**Moment matching and stability of a Krylov stress model**

**Conventions.** Tension is positive. D is the atomic diffusivity, Ω the atomic volume, B the effective modulus and −Ze the effective charge of an atom, with Z > 0 and e the elementary charge. All are constant, the stress stays in the linear range and no void forms. Vectors are columns, **1** is the vector of ones, and ᵀ means transpose.

**Problem 1. From atomic flux to a matrix equation**

A connected tree of n nodes has segments of equal length h and cross-section A. Atoms cannot leave the tree. Along a segment with electric field E the atomic flux is

J = (D/kT)(∂σ/∂x − ZeE/Ω).

Removing a relative volume δ of atoms raises σ by Bδ. One source with waveform u(t) sets all fields. Find the finite-volume equation.

**Solution.** Node i owns half of each of its dᵢ segments, a volume Ahdᵢ/2. For a segment directed from a to b, the flow of atoms out of a is

AJ = (AD/kT)[(σ_b − σ_a)/h − ZeE/Ω].

Each atom that leaves takes the volume Ω with it. With κ = DBΩ/(kT), the balance at a is

(Ahd_a/2) dσ_a/dt = Σ (κA/h)[σ_b − σ_a − hZeE/Ω],

where the sum runs over the segments at a, each directed away from a.

Now fix one direction per segment. Let M have one row per segment, with −1 at its start and +1 at its end. Write the fields as E₀fu, where E₀ is a reference field and f lists the relative fields. Put g = ZeE₀/Ω. With time in units of τ = h²/κ and stress in units of gh, division by κAg gives

C dσ/dt = −Kσ + bu, C = diag(dᵢ/2), K = MᵀM, b = Mᵀf.

C is positive definite. K is symmetric and vᵀKv = |Mv|² ≥ 0, with equality only for uniform v, because the tree is connected. Since M**1** = 0, also **1**ᵀb = 0: the source moves atoms but creates none.

**Problem 2. Matching q moments of the stress**

Start from σ = 0 and use the Laplace transform ∫₀^∞ e^(−st)(…)dt. Let P(s) = K + sC, and fix s₀ > 0. Define

r = P(s₀)⁻¹b, 𝒜 = P(s₀)⁻¹C.

The columns of V span r, 𝒜r, …, 𝒜^(q−1)r, which are taken as linearly independent. The reduced model sets σ ≈ Vz with

Ĉ dz/dt = −K̂z + b̂u, Ĉ = VᵀCV, K̂ = VᵀKV, b̂ = Vᵀb.

Moment k is the coefficient of (s − s₀)^k in the transfer function. Show that moments 0 to q − 1 of the whole stress vector agree.

**Solution.** Put ε = s − s₀. Then P(s) = P(s₀)(I + ε𝒜), and the full transfer vector is

x(s) = P(s)⁻¹b = (I + ε𝒜)⁻¹r = Σ (−ε)^k 𝒜^k r.

Let y be the sum of its first q terms. It lies in the span of V, and x − y = O(ε^q).

The reduced transfer vector is x̂ = Πx with Π = V(VᵀPV)⁻¹VᵀP. For s > 0 the matrix P is positive definite, so the inverse exists and Π is bounded near s₀. Since ΠV = V, also Πy = y. Hence

x − x̂ = (I − Π)(x − y) = O(ε^q).

The first q moments therefore agree at every node, and so for every fixed linear output.

**Problem 3. Matching 2q moments of the source output**

Take the output bᵀσ, with transfer functions H = bᵀx and Ĥ = bᵀx̂. Show that 2q moments agree.

**Solution.** Let d = x − x̂. From the definition of x̂, VᵀPx̂ = Vᵀb = VᵀPx, so VᵀPd = 0. Because x̂ lies in the span of V, x̂ᵀPd = 0. With b = Px and P symmetric,

H − Ĥ = xᵀPd = (x − x̂)ᵀPd = dᵀPd.

Both factors d are O(ε^q), so H − Ĥ = O(ε^(2q)). Moments 0 to 2q − 1 agree. For real s > 0 the difference is also nonnegative, so Ĥ ≤ H there.

**Problem 4. No growing mode**

Show that the reduced model has no growing mode, and that all its modes decay when **1**ᵀb = 0.

**Solution.** V has full column rank, so Ĉ is positive definite; K̂ is symmetric. The problem K̂w = λĈw thus has q independent real eigenvectors, and each gives a mode e^(−λt). With v = Vw,

λ = vᵀKv / vᵀCv ≥ 0.

No mode grows. For the tree more follows. From **1**ᵀP(s₀) = s₀**1**ᵀC one gets **1**ᵀCP(s₀)⁻¹ = **1**ᵀ/s₀. Therefore **1**ᵀCr = **1**ᵀb/s₀ = 0, and **1**ᵀC𝒜v = **1**ᵀCv/s₀ carries this zero to every Krylov vector. A nonzero uniform v has **1**ᵀCv ≠ 0 and is excluded, so λ > 0.

On the vectors with **1**ᵀCv = 0, the smallest value of vᵀKv/vᵀCv is the smallest positive rate of the full model. No reduced mode is slower than that.

**Problem 5. A case solved by hand**

A line has three nodes and two segments. Current flows in the first segment, from node 1 to node 2. Reduce the model with q = 1 and s₀ = 2.

**Solution.** Here C = diag(1/2, 1, 1/2) and b = (−1, 1, 0)ᵀ, while Kσ = (σ₁ − σ₂, 2σ₂ − σ₁ − σ₃, σ₃ − σ₂)ᵀ. Solving P(s)x = b gives

H(s) = x₂ − x₁ = 1/(s + 2) + 2/(s + 4).

At s₀ = 2, r = (−5, 2, 1)ᵀ/12. The scale of the basis vector cancels, so take V = (−5, 2, 1)ᵀ. Then b̂² = 49, K̂ = 50 and Ĉ = 17, and

Ĥ(s) = b̂²/(K̂ + sĈ),

H − Ĥ = 2(s − 2)² / [(s + 2)(s + 4)(K̂ + sĈ)].

The double zero at s₀ shows 2q = 2 matched moments. The reduced rate K̂/Ĉ = 2.94 lies between the full rates 2 and 4.

**Problem 6. An aluminium comb with one switched source**

A comb has three teeth of two segments each. From tip to foot their nodes are 1–2–3, 6–5–4 and 9–8–7, and the spine is 3–4–7. Each segment is 5 μm long. A source drives current from tip 1 to tip 6. It is on from t = 0 to 7200 s and then off. The temperature is 500 K.

The model assumes D = 10⁻¹⁶ m²/s, Ω = 0.017 nm³, Z = 5 and a field of 250 V/m in the driven segments. It also assumes that B equals the bulk modulus of aluminium at room temperature. Build the model with q = 3 and s₀τ = 0.2, and compare it with the full nine-node model.

**Solution.** *Scales.* A cubic crystal with equal strain η along its three axes stores the energy density (3/2)(C₁₁ + 2C₁₂)η², and its volume strain is 3η. Equating this to B(3η)²/2 gives B = (C₁₁ + 2C₁₂)/3. The compiled values C₁₁ = 106.75 GPa and C₁₂ = 60.41 GPa (Blaschke) yield B = 75.9 GPa. Then

κ = 1.87 × 10⁻¹⁴ m²/s, τ = h²/κ = 1340 s, gh = 58.9 MPa.

*Matrices.* The node degrees give C = diag(1/2, 1, 1, 3/2, 1, 1/2, 1, 1, 1/2). The current enters and leaves each inner node of its path equally, so b has −1 at node 1, +1 at node 6 and zeros elsewhere. The output bᵀσ is the stress difference Δσ = σ₆ − σ₁ between the driven tips.

*Moments.* By Problem 3, six moments of Δσ agree. The next one, the coefficient of (s − s₀)⁶, is smaller in the reduced model by the fraction 2.03 × 10⁻⁴.

How far from the matching point does the reduced model remain accurate? The plot shows the ratio Ĥ/H for the output Δσ of the comb against real sτ, with s₀τ = 0.2 held fixed and one, two or three Krylov vectors in the basis. Every ratio touches 1 at s₀ and never exceeds it; a larger q widens the range where the ratio stays close to 1, but at large sτ all three fall below it.

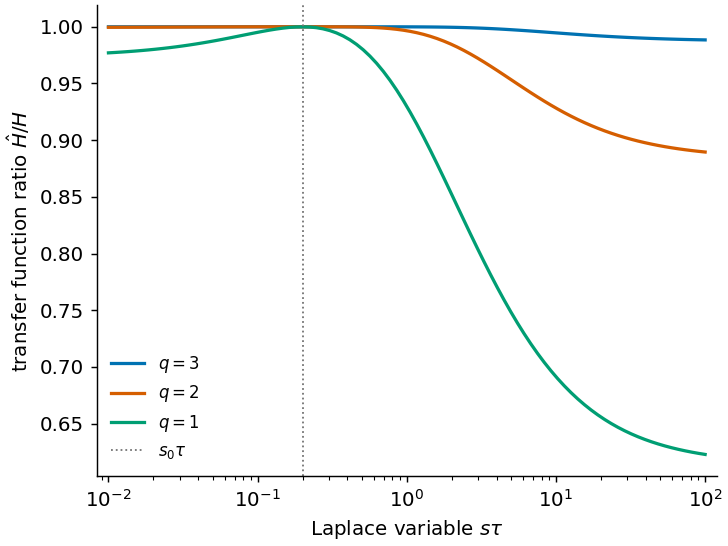

*Modes.* The three reduced relaxation times τ/λ are 4932 s, 3044 s and 460.9 s. All are positive and finite, so every mode decays. The slowest time of the full model is 4995 s, which bounds them from above.

*Switching.* While the source is on, with t in units of τ,

z(t) = [I − exp(−Ĉ⁻¹K̂t)] K̂⁻¹b̂.

After it is switched off at t₁, z(t) = exp[−Ĉ⁻¹K̂(t − t₁)] z(t₁). The stress is ghVz. The full model follows the same formulas with C and K, where K̂⁻¹b̂ is replaced by the solution of Kσ = b with **1**ᵀCσ = 0.

| Time and quantity | Full model (MPa) | Reduced model (MPa) |
|---|---|---|
| 7200 s, Δσ | 260.3 | 260.4 |
| 7200 s, σ₆ | 125.3 | 125.3 |
| 10800 s, Δσ | 75.93 | 75.98 |
| 10800 s, σ₆ | 31.74 | 31.73 |

Tip 6, where the electrons enter, is under tension. If the source stayed on, the five driven segments would bring the full model to Δσ = 5gh = 295 MPa. Three reduced variables thus carry the switched stress of nine nodes, with three moments matched at each node, six matched for Δσ, and no growing mode.